## Formation of $\mathrm{CF_4}$ after the plasma when hydrogen scavenges fluorine

A plasma in hydrogen-rich nitrogen breaks $\mathrm{CHF_3}$ into fragments, among them $\mathrm{CF_3}$ radicals and F atoms. Behind the plasma two reactions compete for the F atoms:

$$
\mathrm{F+H_2\;\xrightarrow{\;k_h\;}\;HF+H},\qquad
\mathrm{CF_3+F\;(+M)\;\xrightarrow{\;k_r\;}\;CF_4\;(+M)} .
$$

The first turns fluorine into HF. The second binds it in $\mathrm{CF_4}$. With $\mathrm{CHF_3}$ as the feed, $\mathrm{CF_4}$ is a new product. With $\mathrm{CF_4}$ as the feed, the same reaction reforms the parent gas. The calculation below covers both cases, since it starts from the radicals and not from the feed.

### Conventions and premises

Time $t$ starts when a parcel of gas leaves the plasma. Square brackets and the symbols $F$ and $C$ denote number densities: $F(t)$ for fluorine atoms and $C(t)$ for $\mathrm{CF_3}$, with initial values $F_0$ and $C_0$. The constant $k_r$ is the effective second-order constant at the given pressure and temperature, so the density of the third body M is contained in it. Both constants count reaction events per volume and time:

$$
\text{rate of recombination}=k_r F C,\qquad \text{rate of scavenging}=k_h[\mathrm{H_2}]F .
$$

The premises are these.

1. The parcel is well mixed, has constant volume and exchanges no F or $\mathrm{CF_3}$ with its surroundings or with walls.
2. Hydrogen is in large excess over fluorine, $[\mathrm{H_2}]\gg F_0$, and $[\mathrm{H_2}]$ is treated as constant.
3. Fluorine is in large excess over the radicals, $F_0\gg C_0$, and its loss by recombination is left out of the fluorine balance.
4. $\mathrm{CF_3}$ is lost by recombination with F alone. The H atoms released by scavenging, the $\mathrm{H_2}$ and any remaining feed gas do not react with $\mathrm{CF_3}$, and no reaction supplies new F or $\mathrm{CF_3}$.

Two abbreviations shorten the algebra:

$$
\nu=k_h[\mathrm{H_2}],\qquad \Lambda=\frac{k_rF_0}{k_h[\mathrm{H_2}]} .
$$

Here $\nu$ is the probability per unit time that a given F atom is scavenged, and $\Lambda$ is a pure number. The result to be derived is the fraction $f$ of the initial $\mathrm{CF_3}$ that ends as $\mathrm{CF_4}$:

$$
\boxed{\,f=1-\exp\!\left(-\frac{k_rF_0}{k_h[\mathrm{H_2}]}\right)=1-e^{-\Lambda}\,}
$$

### First derivation: rate equations

By premises 2 and 3 the fluorine balance is

$$
\frac{dF}{dt}=-\nu F ,\qquad F(t)=F_0e^{-\nu t}.
$$

By premise 4 the radical balance is

$$
\frac{dC}{dt}=-k_rF(t)\,C .
$$

Division by $C$ and integration from $0$ to $t$ give

$$
\ln\frac{C(t)}{C_0}=-k_rF_0\int_0^t e^{-\nu s}\,ds
=-\frac{k_rF_0}{\nu}\left(1-e^{-\nu t}\right)
=-\Lambda\left(1-e^{-\nu t}\right).
$$

Hence

$$
C(t)=C_0\exp\!\left[-\Lambda\left(1-e^{-\nu t}\right)\right].
$$

As $t\to\infty$ the factor $e^{-\nu t}$ vanishes, but the exponent stays finite. A part of the radicals therefore survives the fluorine:

$$
C_\infty=C_0e^{-\Lambda}.
$$

Each recombination removes one $\mathrm{CF_3}$ and makes one $\mathrm{CF_4}$. The density of $\mathrm{CF_4}$ formed after the plasma is thus $C_0-C_\infty$, and division by $C_0$ gives

$$
f=\frac{C_0-C_\infty}{C_0}=1-e^{-\Lambda}.
$$

The number $\Lambda$ is the time integral of $k_rF$, that is, the total exposure of a radical to fluorine. The model holds $k_r$ fixed when $[\mathrm{H_2}]$ is varied, so hydrogen acts by shortening this exposure.

### Second derivation: counting the fate of single atoms

This route solves no rate equation. It follows one $\mathrm{CF_3}$ radical in a volume $V$ that initially holds $N=F_0V$ fluorine atoms, and it asks which reaction event comes next.

Suppose that $n$ fluorine atoms are left and the radical is still present. The recombination rate law, applied to densities $n/V$ and $1/V$ in the volume $V$, gives the probability per unit time of recombination:

$$
k_r\,\frac{n}{V}\,\frac1V\,V=n\kappa,\qquad \kappa=\frac{k_r}{V}.
$$

The probability per unit time that one of the $n$ atoms is scavenged is $n\nu$. For two competing random events with these rates, the next event is a scavenging with probability

$$
q=\frac{n\nu}{n\nu+n\kappa}=\frac{\nu}{\nu+\kappa}.
$$

The number $n$ cancels. Each step of the competition has the same odds, however many F atoms remain.

The radical survives if and only if all $N$ fluorine atoms are scavenged, one after another, before any of them recombines with it. The survival probability is the product of $N$ equal factors:

$$
S_N=q^N=\left(1+\frac{\kappa}{\nu}\right)^{-N}.
$$

The ratio of the two rates follows from $V=N/F_0$:

$$
\frac{\kappa}{\nu}=\frac{k_r}{\nu V}=\frac{k_rF_0}{\nu N}=\frac{\Lambda}{N}.
$$

Therefore

$$
S_N=\left(1+\frac{\Lambda}{N}\right)^{-N}.
$$

Now let $V$ and $N$ grow together at fixed $F_0$. Then

$$
\lim_{N\to\infty}S_N=e^{-\Lambda}.
$$

The radical ends as $\mathrm{CF_4}$ with probability $1-e^{-\Lambda}$. By premise 3 the other radicals in the gas do not change the supply of fluorine, so this probability holds for each of them. The expected fraction converted is the average of equal probabilities, which is again

$$
f=1-e^{-\Lambda}.
$$

For finite $N$, the inequality $\ln(1+y)<y$ for $y>0$ gives $S_N>e^{-\Lambda}$. A small, closed volume thus converts a smaller expected fraction than the limit.

### Consequences and a model calculation

For small $\Lambda$ the expansion of the exponential gives

$$
f=\Lambda-\frac{\Lambda^2}{2}+\dots
$$

In this limit $f$ is proportional to $F_0$ and inversely proportional to $[\mathrm{H_2}]$. For any $\Lambda$, the relative change of $f$ per relative change of hydrogen density is

$$
\frac{d\ln f}{d\ln[\mathrm{H_2}]}=-\frac{\Lambda}{e^{\Lambda}-1}.
$$

Its magnitude lies below 1, because $e^\Lambda-1>\Lambda$ for $\Lambda>0$. Doubling the hydrogen therefore reduces $f$ by less than a factor of 2.

Solving the result for the hydrogen density that holds the fraction at a target $f_*$ gives

$$
[\mathrm{H_2}]_*=\frac{k_rF_0}{k_h\ln\!\left[1/(1-f_*)\right]}.
$$

Consider a model gas with assumed rate constants $k_r=$ 2 × 10⁻¹¹ cm³/s and $k_h=$ 2.5 × 10⁻¹¹ cm³/s, an assumed initial fluorine density of 5 × 10¹⁶ cm⁻³ and an assumed initial $\mathrm{CF_3}$ density of 2.5 × 10¹⁵ cm⁻³. The results belong to this model. At a hydrogen density of 10¹⁸ cm⁻³ the lifetime of an F atom, $1/\nu$, is 40 ns. The fractions at three hydrogen densities are:

| $[\mathrm{H_2}]$ (cm⁻³) | $\Lambda$ | $f$ |
|---|---|---|
| 5 × 10¹⁷ | 0.0800 | 0.0769 |
| 10¹⁸ | 0.0400 | 0.0392 |
| 2 × 10¹⁸ | 0.0200 | 0.0198 |

For a target $f_*=$ 0.01, the required hydrogen density is 3.98 × 10¹⁸ cm⁻³.

### What each route assumes

Both routes use the four premises, but at different places.

**The rate equations** treat $F$ and $C$ as continuous densities that follow deterministic rate laws. As written, the integration takes $k_r$ and $\nu$ as constant in time. In return it supplies the whole course $C(t)$, not merely the final value.

**The counting argument** treats reactions as random events whose probabilities per unit time depend on the present state alone. It needs the ratio $\kappa/\nu$ to be the same at each step, but not $\kappa$ and $\nu$ separately. A common time-dependent factor in both rates leaves $f$ unchanged, provided that all fluorine is eventually consumed. The route gives no time course. Its limit $N\to\infty$ with one radical present makes the ratio of radicals to fluorine atoms, $1/N$, vanish, which is premise 3 in its strict form.

Three of the simplifications can be checked by relaxing them one at a time.

**Fluorine used up by recombination.** Without premise 3 the fluorine balance is $dF/dt=-\nu F-k_rFC$. Division by the radical balance gives

$$
\frac{dF}{dC}=1+\frac{\nu}{k_rC}.
$$

Since $dF/dt\le-\nu F$, fluorine still vanishes at long times. Integration from $(C_0,F_0)$ to $(C_\infty,0)$ yields

$$
F_0=(C_0-C_\infty)+\frac{\nu}{k_r}\ln\frac{C_0}{C_\infty}.
$$

With $C_\infty=C_0(1-f)$ this becomes

$$
f=1-\exp\!\left[-\Lambda\left(1-\frac{C_0}{F_0}f\right)\right].
$$

Because $0\le f\le1$, the exponent is reduced by at most the fraction $C_0/F_0$. This is the precise sense in which an excess of fluorine suffices. In the model gas at 10¹⁸ cm⁻³ of hydrogen, $f$ changes from 0.03921 to 0.03914.

**Hydrogen used up by scavenging.** Now keep premise 3, but let hydrogen fall from its initial density $H_0>F_0$. Each scavenging removes one F and one $\mathrm{H_2}$, so $H=H_0-F_0+F$. The balances $dC/dt=-k_rFC$ and $dH/dt=-k_hFH$ give

$$
\frac{d\ln C}{d\ln H}=\frac{k_r}{k_h}.
$$

The final hydrogen density is $H_0-F_0$, hence

$$
f=1-\left(1-\frac{F_0}{H_0}\right)^{k_r/k_h}.
$$

Since $-\ln(1-x)>x$ for $0<x<1$, this fraction exceeds the boxed one. For $F_0/H_0\to0$ at fixed $\Lambda=k_rF_0/(k_hH_0)$, it tends to $1-e^{-\Lambda}$. At an initial 10¹⁸ cm⁻³ of hydrogen the model gives 0.04020 instead of 0.03921.

The fraction $f$ is plotted against the initial hydrogen density $H_0$, with and without the consumption of hydrogen, for fixed $F_0=$ 5 × 10¹⁶ cm⁻³ and $k_r/k_h=$ 0.8. The two curves nearly coincide at high $H_0$. They separate as $H_0$ comes down towards $F_0$, where the boxed result falls well short of the fraction with hydrogen used up.

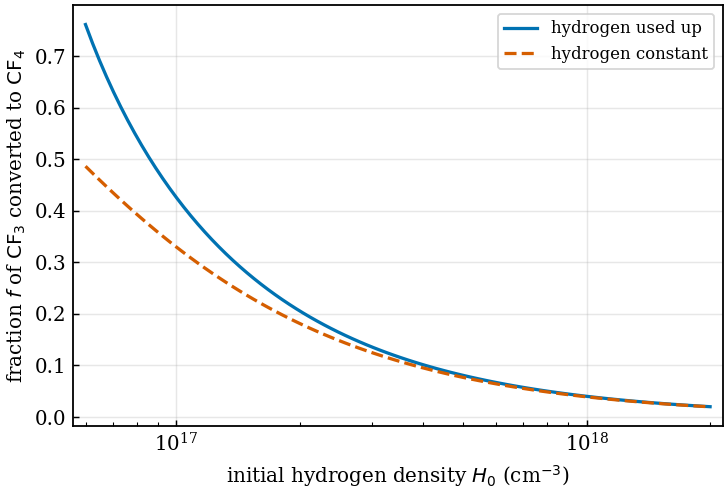

**Another loss of $\mathrm{CF_3}$.** Keep premises 1 to 3, let no reaction supply new F or $\mathrm{CF_3}$, and add a first-order loss of $\mathrm{CF_3}$ with constant $\lambda$ that forms no $\mathrm{CF_4}$. The radicals then carry an extra factor $e^{-\lambda t}$, and the fraction converted to $\mathrm{CF_4}$ is

$$
f_\lambda=\int_0^\infty k_rF(t)\,e^{-\lambda t}\exp\!\left[-\Lambda\left(1-e^{-\nu t}\right)\right]dt .
$$

With $u=e^{-\nu t}$ this reads

$$
f_\lambda=\Lambda\int_0^1u^{\lambda/\nu}e^{-\Lambda(1-u)}\,du .
$$

For $\lambda=0$ the integral returns $1-e^{-\Lambda}$. For $\lambda>0$ the factor $u^{\lambda/\nu}$ is below 1 inside the interval, so $f_\lambda<f$. Under premises 1 to 3, and with no reaction supplying new F or $\mathrm{CF_3}$, the boxed result is therefore an upper bound on the $\mathrm{CF_4}$ fraction when such a loss competes with recombination.